Dear colleague,

Picture your phosphorus--vacancy pair in silicon as an isolated pair that does not dissociate, on a diamond lattice with cubic constant $a$ and bond length $d=\sqrt{3}\,a/4$. The vacancy exchanges with the dopant at rate $w$ and moves to each of the dopant's three other neighbours at effective rate $r$. Both moves are taken as instantaneous and memoryless. With one length and two rates, dimensional analysis gives $D_{\rm pair}=a^2w\,\Phi(r/w)$.

To find $\Phi$, let $\mathbf{x}$ be the dopant's displacement since $t=0$ and $\mathbf{u}$ the vector from dopant to vacancy. An exchange sends $(\mathbf{x},\mathbf{u})$ to $(\mathbf{x}+\mathbf{u},-\mathbf{u})$. The four bond vectors sum to zero, so reorientation changes $\mathbf{u}$ at the mean rate $-4r\mathbf{u}$. Hence $M=\langle\mathbf{x}^2\rangle$ and $g=\langle\mathbf{x}\cdot\mathbf{u}\rangle$ obey
\begin{equation}
\dot M=w(d^2+2g),\qquad \dot g=-wd^2-\lambda g,\qquad \lambda=2w+4r.
\end{equation}
Starting from $M=g=0$,
\begin{equation}
M=wd^2\left[ft+(1-f)\frac{1-e^{-\lambda t}}{\lambda}\right],\qquad f=\frac{2r}{w+2r},
\end{equation}
where $f$ is the correlation factor. Therefore
\begin{equation}
D_{\rm pair}=\lim_{t\to\infty}\frac{M}{6t}=\frac{a^2wf}{32}=\frac{a^2wr}{16(w+2r)}.
\end{equation}

\textbf{Rates.} Expanding in the small ratio,
\begin{equation}
D_{\rm pair}=\begin{cases}
\dfrac{a^2w}{32}\left(1-\dfrac{w}{2r}+\dots\right), & w\ll 2r,\\[2ex]
\dfrac{a^2r}{16}\left(1-\dfrac{2r}{w}+\dots\right), & w\gg 2r.
\end{cases}
\end{equation}
In the first regime successive dopant jumps are nearly independent; in the second most jumps undo their predecessor. The asymptotes cross at $w=2r$, where $D_{\rm pair}$ is half of either. At $r=0$ it vanishes and $M$ saturates at $d^2/2$: exchange alone gives no long-range transport.

How much can faster exchange speed up the pair? The plot shows $D_{\rm pair}$ in units of $a^2r/16$ against $w/r$ at fixed $a$ and $r$: it first follows $a^2w/32$, bends over around $w=2r$, and then levels off at $a^2r/16$, staying below both asymptotes throughout. The model worked out below for 1200 K has $w/r=48$ and lies on the nearly flat part, where faster exchange gains little.

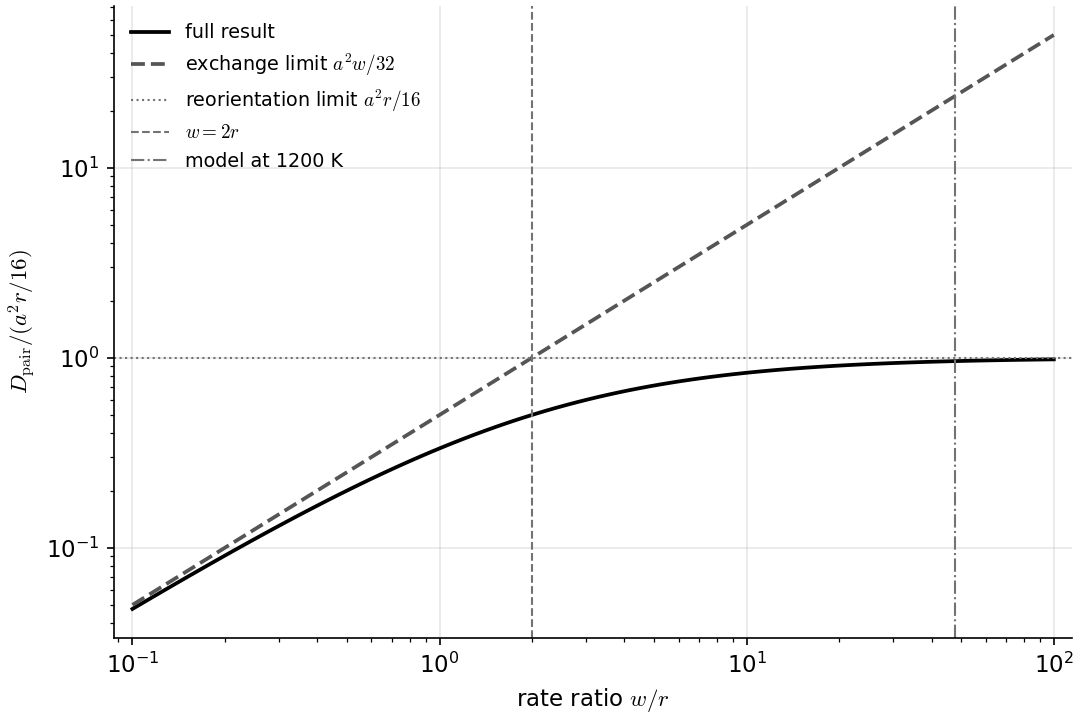

\textbf{Time.} Expanding the exponential at short times and dropping it at long times,
\begin{equation}
M\simeq\begin{cases}
wd^2t\,(1-wt), & \lambda t\ll1,\\[1ex]
6D_{\rm pair}t+\tfrac12 d^2(1-f)^2, & \lambda t\gg1.
\end{cases}
\end{equation}
The diffusive term overtakes the constant at $t_*=w/[4r(w+2r)]$. For $w\gg2r$ there is thus a plateau near $d^2/2$ between $1/\lambda\simeq1/(2w)$ and $t_*\simeq1/(4r)$.

\textbf{Temperature.} Assume $w=\nu e^{-E_w/k_BT}$ and $r=\nu e^{-E_r/k_BT}$, with $a$, $\nu$ and both barriers independent of temperature, and put $\Delta=E_r-E_w$. The logarithmic derivatives of $D_{\rm pair}$ with respect to $w$ and $r$ are $f$ and $1-f$, so your Arrhenius plot of $D_{\rm pair}$ would give
\begin{equation}
E_a=-\frac{\mathrm{d}\ln D_{\rm pair}}{\mathrm{d}(1/k_BT)}=E_r-f\Delta,\qquad f=\frac{2}{2+e^{\Delta/k_BT}}.
\end{equation}
For $\Delta\gg k_BT$ this becomes $E_a\simeq E_r-2\Delta e^{-\Delta/k_BT}$; for $|\Delta|\ll k_BT$, $f\simeq 2/3-2\Delta/(9k_BT)$. The crossover $w=2r$ lies at $\Delta=k_BT\ln2$.

\textbf{Numbers at 1200 K.} I assume $a=0.54$ nm, $E_w=0.6$ eV, $E_r=1.0$ eV and $\nu=k_B\Theta/h$, with the compiled Debye temperature $\Theta=645$ K (R{\aa}sander 2015). The results are therefore the model's:
\begin{equation}
\begin{aligned}
w&=40.6\ \mathrm{ns}^{-1}, & r&=0.848\ \mathrm{ns}^{-1},\\
f&=0.0401, & D_{\rm pair}&=0.0148\ \mathrm{nm^2/ns},\\
1/\lambda&=11.8\ \mathrm{ps}, & t_*&=283\ \mathrm{ps}.
\end{aligned}
\end{equation}
The barrier difference, 0.40 eV, exceeds the crossover value of 0.072 eV, so reorientation limits transport: the asymptote $a^2r/16$ lies 4.2\% above $D_{\rm pair}$, and $E_a=0.984$ eV. Doubling $w$ would raise $D_{\rm pair}$ by 2.0\%, whereas doubling $r$ would raise it by 92\%.

With best regards